# Amorphous content of a powder from an internal standard

## Notation and premises

A powder *sample* of mass $m_0$ consists of crystalline phases and an amorphous part of mass fraction $A$. A *standard* of mass $m_s$, different from every phase of the sample, is added, and the *mixture* is measured by X-ray diffraction. The mass fraction of phase $p$ in the mixture is $W_p$, so that $W_s=m_s/(m_0+m_s)$, with $0<W_s<1$. The unit cell of phase $p$ has volume $V_p$ and holds $Z_p$ formula units of mass $M_p$.

The solutions rest on six premises.

1. Scattering is kinematic, and the intensities from different crystallites add.
2. The crystallites are randomly oriented and numerous enough for the orientation average to hold.
3. The mixture is homogeneous, and single grains absorb so weakly that every phase sees the mean attenuation of the mixture.
4. The amorphous part gives no Bragg lines, and its scattering is assigned to the background.
5. Every crystalline phase enters the refinement with its correct structure factors and with the whole area of its lines.
6. The standard is fully crystalline, and mixing changes no phase.

Problem 6 relaxes premises 5 and 6.

## Problem 1. Strength of a reflection

A crystallite of mass $m$ is a block of $N_1\times N_2\times N_3$ cells with edges $\mathbf a_i$. Write the scattering vector as $\mathbf q=\sum_i\xi_i\mathbf b_i$, where $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. Assign to the reflection $hkl$ the reciprocal cell centred on its lattice point, and hold the structure factor at the value $F_{hkl}$ within that cell. Find the intensity integrated over the cell, and show that its value per unit mass does not depend on crystallite size.

**Solution.** The amplitude is $F_{hkl}$ times the sum of the phase factors of all cells. This sum factorises along the three edges, so the intensity is $|F_{hkl}|^2L_{N_1}(\xi_1)L_{N_2}(\xi_2)L_{N_3}(\xi_3)$, with

$$L_N(\xi)=\left|\sum_{j=0}^{N-1}e^{2\pi ij\xi}\right|^2=\frac{\sin^2\pi N\xi}{\sin^2\pi\xi}.$$

Expand the squared sum into terms $e^{2\pi i(j-j')\xi}$. Over one period the terms with $j\ne j'$ integrate to zero, and each of the $N$ terms with $j=j'$ gives 1. Hence

$$\int_{-1/2}^{1/2}L_N(\xi)\,d\xi=N.$$

The volume element is $d^3q=[(2\pi)^3/V]\,d\xi_1\,d\xi_2\,d\xi_3$, and the number of cells is $N_1N_2N_3=m/(ZM)$. The integrated intensity is therefore

$$J_{hkl}=(2\pi)^3|F_{hkl}|^2\,\frac{m}{C},\qquad C\equiv ZMV. \tag{1}$$

The peak of $L_N$ has height $N^2$ and area $N$, so its integral breadth, area divided by height, is $1/N$. Smaller crystallites give broader peaks, but $J_{hkl}/m$ contains none of the $N_i$. Equation (1) thus holds for a collection of crystallites of any sizes, with $m$ their total mass.

## Problem 2. Scale factors and normalised fractions

The mixture fills a semi-infinite flat specimen of packing density $\rho$ and mass attenuation coefficient $\mu$. A beam of cross-section $B$ enters and leaves at the angle $\theta$ to the surface. A Rietveld refinement fits the line areas of phase $p$ as

$$I_{p,hkl}=S_p\,g_{hkl}\,|F_{hkl}|^2,$$

where $g_{hkl}$ collects the multiplicity and the Lorentz and polarisation factors, and $S_p$ is the scale factor of the phase.

(a) Relate $S_p$ to $W_p$.

(b) Find what the normalised fraction $R_p=S_pC_p/\sum_jS_jC_j$ measures, the sum running over the crystalline phases.

**Solution.** (a) The beam illuminates the area $B/\sin\theta$. A layer of thickness $dz$ at depth $z$ therefore exposes the mass $W_p\rho B\,dz/\sin\theta$ of phase $p$. The path in and out has length $2z/\sin\theta$. With the Beer–Lambert law, the effective scattering mass is

$$\int_0^\infty\frac{W_p\rho B}{\sin\theta}\,e^{-2\mu\rho z/\sin\theta}\,dz=\frac{W_pB}{2\mu}.$$

Both the angle and the packing density have cancelled. Inserting this mass in (1) gives

$$S_p=K\,\frac{W_p}{\mu\,C_p}. \tag{2}$$

The constant $K$ contains the incident flux, the counting time and the beam geometry, and is common to all phases of one pattern.

(b) By (2), $S_pC_p=KW_p/\mu$. The factor $K/\mu$ cancels in the ratio:

$$R_p=\frac{W_p}{\sum_jW_j}. \tag{3}$$

Thus $R_p$ is the share of phase $p$ in the *crystalline* mass, and the $R_p$ add up to 1 whatever the amorphous content. In a sample without standard, adding amorphous matter multiplies every $W_j$ by the same factor and leaves every $R_p$ unchanged. The normalised fractions of such a sample do not determine $A$.

## Problem 3. The amorphous fraction

The standard is weighed in at the fraction $W_s$ and refines to the normalised fraction $R_s$.

(a) Find the amorphous fraction $A$ of the original sample.

(b) Find the mass fraction $w_p$ of each crystalline phase in the original sample.

(c) Find the range of $R_s$ that the premises allow.

**Solution.** (a) The sample makes up the fraction $1-W_s$ of the mixture, so the amorphous part makes up $A(1-W_s)$. The rest is crystalline:

$$\sum_jW_j=1-A(1-W_s).$$

Equation (3), applied to the standard, gives this same sum as $W_s/R_s$. Equating the two expressions yields

$$R_s=\frac{W_s}{1-A(1-W_s)}, \tag{4}$$

and solving for $A$ gives

$$\boxed{A=\frac{1-W_s/R_s}{1-W_s}} \tag{5}$$

The numerator is the amorphous fraction of the mixture. The denominator refers it to the sample before dilution.

(b) By (3), $W_p/W_s=R_p/R_s$. Dividing $W_p$ by $1-W_s$ gives

$$w_p=\frac{W_s}{1-W_s}\,\frac{R_p}{R_s}.$$

The $R_p$ of the sample's phases add up to $1-R_s$, so the crystalline fraction of the sample is

$$1-A=\sum_{p\ne s}w_p=\frac{W_s}{1-W_s}\,\frac{1-R_s}{R_s}, \tag{6}$$

which agrees with (5).

(c) By (4), $R_s$ rises monotonically with $A$, from $R_s=W_s$ at $A=0$ to $R_s=1$ at $A=1$. Amorphous matter in the sample therefore makes the standard refine to more than its weighed fraction. A value $R_s<W_s$ gives a negative $A$ and implies either a measurement error or a violated premise.

## Problem 4. Propagation of uncertainty

Let $\sigma(X)$ denote the standard uncertainty of $X$. Propagate uncertainties to first order, treating the $C_p$ as known constants.

(a) Find $\sigma(A)$ from $\sigma(R_s)$ at fixed $W_s$.

(b) For a sample with a single crystalline phase $x$, express the result through independent uncertainties of $S_x$ and $S_s$.

(c) Include independent weighing uncertainties $\sigma_m$ in $m_0$ and $m_s$.

**Solution.** (a) Differentiating (5) gives $\partial A/\partial R_s=W_s/[R_s^2(1-W_s)]$, which is positive. Hence

$$\boxed{\sigma(A)=\frac{W_s\,\sigma(R_s)}{R_s^2\,(1-W_s)}} \tag{7}$$

(b) Introduce the ratio

$$u=\frac{S_xC_x}{S_sC_s},\qquad R_s=\frac{1}{1+u}.$$

The relative uncertainty $\varepsilon$ of $u$ follows from

$$\varepsilon^2=\left(\frac{\sigma(S_x)}{S_x}\right)^2+\left(\frac{\sigma(S_s)}{S_s}\right)^2.$$

Since $dR_s=-R_s(1-R_s)\,du/u$, we have $\sigma(R_s)=R_s(1-R_s)\,\varepsilon$. Inserting this in (7) and using (6) gives

$$\sigma(A)=(1-A)\,\varepsilon. \tag{8}$$

So $\varepsilon$ is the relative uncertainty of the crystalline fraction $1-A$. The relative uncertainty of the amorphous fraction is $\varepsilon(1-A)/A$, which grows without bound as $A\to0$ at fixed $\varepsilon$.

(c) Because $W_s/(1-W_s)=m_s/m_0$ and $(1-R_s)/R_s=u$, equation (6) becomes

$$1-A=\frac{m_s}{m_0}\,u. \tag{9}$$

The relative variances of independent factors add:

$$\sigma_{\rm tot}(A)=(1-A)\sqrt{\varepsilon^2+\left(\frac{\sigma_m}{m_s}\right)^2+\left(\frac{\sigma_m}{m_0}\right)^2}. \tag{10}$$

## Problem 5. How much standard to add

Keep the single crystalline phase $x$. Take a counting model in which the lines do not overlap, the background adds no variance, and each scale factor is proportional to the Poisson-distributed total count $n_x$ or $n_s$ in the lines of its phase. In the same counting time the undiluted sample would give the count $\nu_x$ and the pure standard the count $\nu_s$. Their mass attenuation coefficients are $\mu_0$ and $\mu_s$. Find the $W_s$ that minimises the counting uncertainty of $A$.

**Solution.** Mass attenuation coefficients add by mass fraction, so $\mu=W_s\mu_s+(1-W_s)\mu_0$. By (2), each count is proportional to the mass fraction of its phase divided by $\mu$. Comparison with the two unmixed powders gives

$$n_s=\nu_s\frac{W_s\mu_s}{\mu}=\frac{\nu_s\,y}{1+y},\qquad n_x=\nu_x\frac{(1-W_s)\mu_0}{\mu}=\frac{\nu_x}{1+y}, \tag{11}$$

where

$$y=\frac{\mu_s}{\mu_0}\,\frac{W_s}{1-W_s}.$$

A Poisson count $n$ has the relative variance $1/n$. Therefore

$$\varepsilon^2=\frac1{n_s}+\frac1{n_x}=\frac1{\nu_s}+\frac1{\nu_x}+\frac{1}{\nu_s\,y}+\frac{y}{\nu_x}. \tag{12}$$

The value of $A$ is fixed by the sample, so by (8) the task is to minimise $\varepsilon$. Expression (12) diverges as $y\to0$, where the standard's lines vanish, and as $y\to\infty$, where the sample's lines vanish. Its derivative $1/\nu_x-1/(\nu_sy^2)$ has a single positive zero, which is thus the minimum:

$$y_*=\sqrt{\frac{\nu_x}{\nu_s}},\qquad W_s^*=\frac{y_*}{y_*+\mu_s/\mu_0},\qquad \varepsilon_*=\frac1{\sqrt{\nu_s}}+\frac1{\sqrt{\nu_x}}. \tag{13}$$

The last expression follows because the two $y$-dependent terms of (12) each equal $1/\sqrt{\nu_s\nu_x}$ at the minimum, which completes a square.

## Problem 6. Two systematic errors

Suppose that the standard has the crystalline fraction $\chi\le1$. Suppose also that the refinement recovers the fractions $f_x$ and $f_s$ of the line areas and assigns the rest to the background.

(a) Relate the apparent value $A'$, obtained from (5), to the true $A$.

(b) Find $f$ for a Lorentzian line of full width at half maximum $\Gamma$, if the area within $\pm\kappa\Gamma$ of its centre is recovered.

**Solution.** (a) The crystalline standard now makes up $\chi W_s$ of the mixture, and the refined scale factors are $f_x$ and $f_s$ times those of (2). The measured ratio is

$$u'=\frac{f_x\,(1-W_s)(1-A)}{f_s\,\chi\,W_s}.$$

Equation (9) turns it into $1-A'=(1-A)f_x/(f_s\chi)$. Hence

$$A=1-\frac{\chi f_s}{f_x}\,(1-A'). \tag{14}$$

For $A<1$, a partly amorphous standard makes $A'$ too small, and lost area in the sample's lines makes $A'$ too large. The weighed fraction $W_s$ has cancelled. At fixed $\chi$, $f_x$ and $f_s$, repeating the measurement with a different amount of standard reveals neither error.

(b) With $\delta$ the distance from the line centre, the profile of unit area gives

$$f=\int_{-\kappa\Gamma}^{\kappa\Gamma}\frac{2}{\pi\Gamma}\,\frac{d\delta}{1+4\delta^2/\Gamma^2}=\frac2\pi\arctan2\kappa. \tag{15}$$

For large $\kappa$ the lost fraction $1-f$ approaches $1/(\pi\kappa)$. In a window of fixed width a broader line has a smaller $\kappa$ and loses more area. By Problem 1, small crystallites give broad lines, so this loss makes part of a nanocrystalline phase count as amorphous.

## Problem 7. Nanocrystalline TiO₂ with a CaF₂ standard

A nanocrystalline TiO₂ powder has rutile as its single crystalline phase. A portion of 0.8000 g is mixed with 0.2000 g of CaF₂, each mass being weighed to $\sigma_m$ = 0.0001 g. Take as illustrative readings the scale factors $S_x$ = 152 for rutile and $S_s$ = 10 for CaF₂, in a common arbitrary unit, and the total line counts $n_x$ = 20000 and $n_s$ = 8000.

Rutile is tetragonal with $Z=2$, and its compiled lattice constants are $a$ = 4.59308 Å and $c$ = 2.95889 Å (Burdett 1987). Assume that the nanocrystals have this bulk cell. CaF₂ has the cubic fluorite structure with $Z=4$ and the compiled lattice constant $a$ = 5.466 Å (Råsander 2015). The atomic masses are 47.867 amu for Ti, 15.999 amu for O, 40.078 amu for Ca and 18.998 amu for F.

(a) Find $A$ and its uncertainty under premises 1 to 6 and the counting model of Problem 5.

(b) For an assumed ratio $\mu_s/\mu_0$ = 0.75, find the best amount of standard.

(c) Correct $A$ for a model with an assumed crystallinity $\chi$ = 0.98 of the standard, Lorentzian rutile lines recovered within an assumed $\kappa$ = 5, and $f_s=1$.

**Solution.** (a) The cell volumes are $a^2c$ for rutile and $a^3$ for CaF₂.

| Phase | $Z$ | $M$ (amu) | $V$ (Å³) | $C=ZMV$ (amu Å³) |
|---|---|---|---|---|
| Rutile | 2 | 79.865 | 62.42 | 9971 |
| CaF₂ | 4 | 78.074 | 163.3 | 5.100 × 10⁴ |

The weighed fraction is $W_s$ = 0.2000. The scale factors give $u$ = 2.972, and so $R_s$ = 0.2518, which exceeds $W_s$. The amorphous fraction of the mixture is $1-W_s/R_s$ = 0.2057. By (5), that of the original powder is $A$ = 0.257.

The counts give $\varepsilon$ = 0.0132 by (12), and therefore $\sigma(R_s)$ = 0.00249. The factor $W_s/[R_s^2(1-W_s)]$ in (7) is 3.94, so $\sigma(A)$ = 0.0098. Equation (8) gives the same value.

The weighing terms of (10) alone contribute 3.8 × 10⁻⁴, less than a twentieth of the counting contribution. Adding the two in quadrature, the readings give

**$A$ = (25.7 ± 1.0) % by mass.**

Crystalline rutile makes up the remaining 74.3 % of the powder.

(b) The mixture as weighed has $y$ = 0.1875. Inverting (11) gives $\nu_s=n_s(1+y)/y$ = 5.07 × 10⁴ and $\nu_x=n_x(1+y)$ = 2.38 × 10⁴. By (13), $y_*$ = 0.685 and $W_s^*$ = 0.48. At this composition the model gives $\varepsilon_*$ = 0.0109 and $\sigma(A)$ = 0.0081. For the same counting time, the best composition lowers the counting uncertainty by less than a fifth.

The gain is small because the minimum of $\sigma(A)$ at $W_s^*$ = 0.48 is broad, as the plot of (8) and (12) against $W_s$ shows for $A$ = 25.7 %, $\mu_s/\mu_0$ = 0.75 and the above $\nu_s$ and $\nu_x$. The uncertainty rises steeply only towards the two ends. The CaF₂ contribution $(1-A)/\sqrt{n_s}$ dominates when there is little standard, and the rutile contribution $(1-A)/\sqrt{n_x}$, which adds to it in quadrature, dominates when there is little sample.

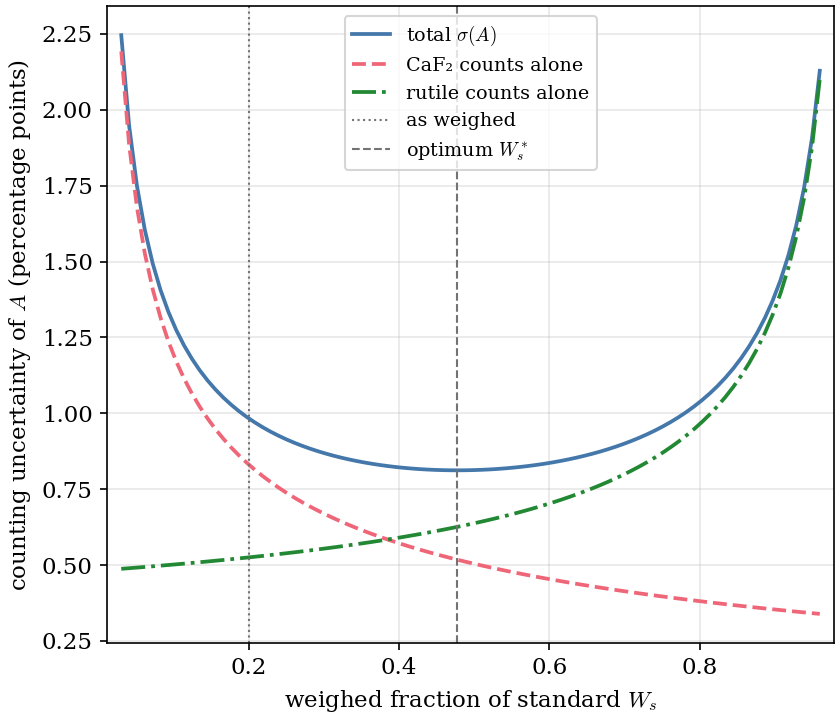

(c) Equation (15) gives $f_x$ = 0.937. The result of (a) now plays the part of $A'$ in (14).

| Correction applied | $A$ (%) |
|---|---|
| None | 25.7 |
| Crystallinity of the standard alone | 27.2 |
| Lost tails of the rutile lines alone | 20.7 |
| Both | 22.3 |

The two corrections act in opposite directions. Together they lower the amorphous fraction by 3.4 percentage points, more than three times the uncertainty found in (a). With the assumed $\chi$ and $\kappa$, the model assigns the TiO₂ powder an amorphous content of 22.3 % by mass.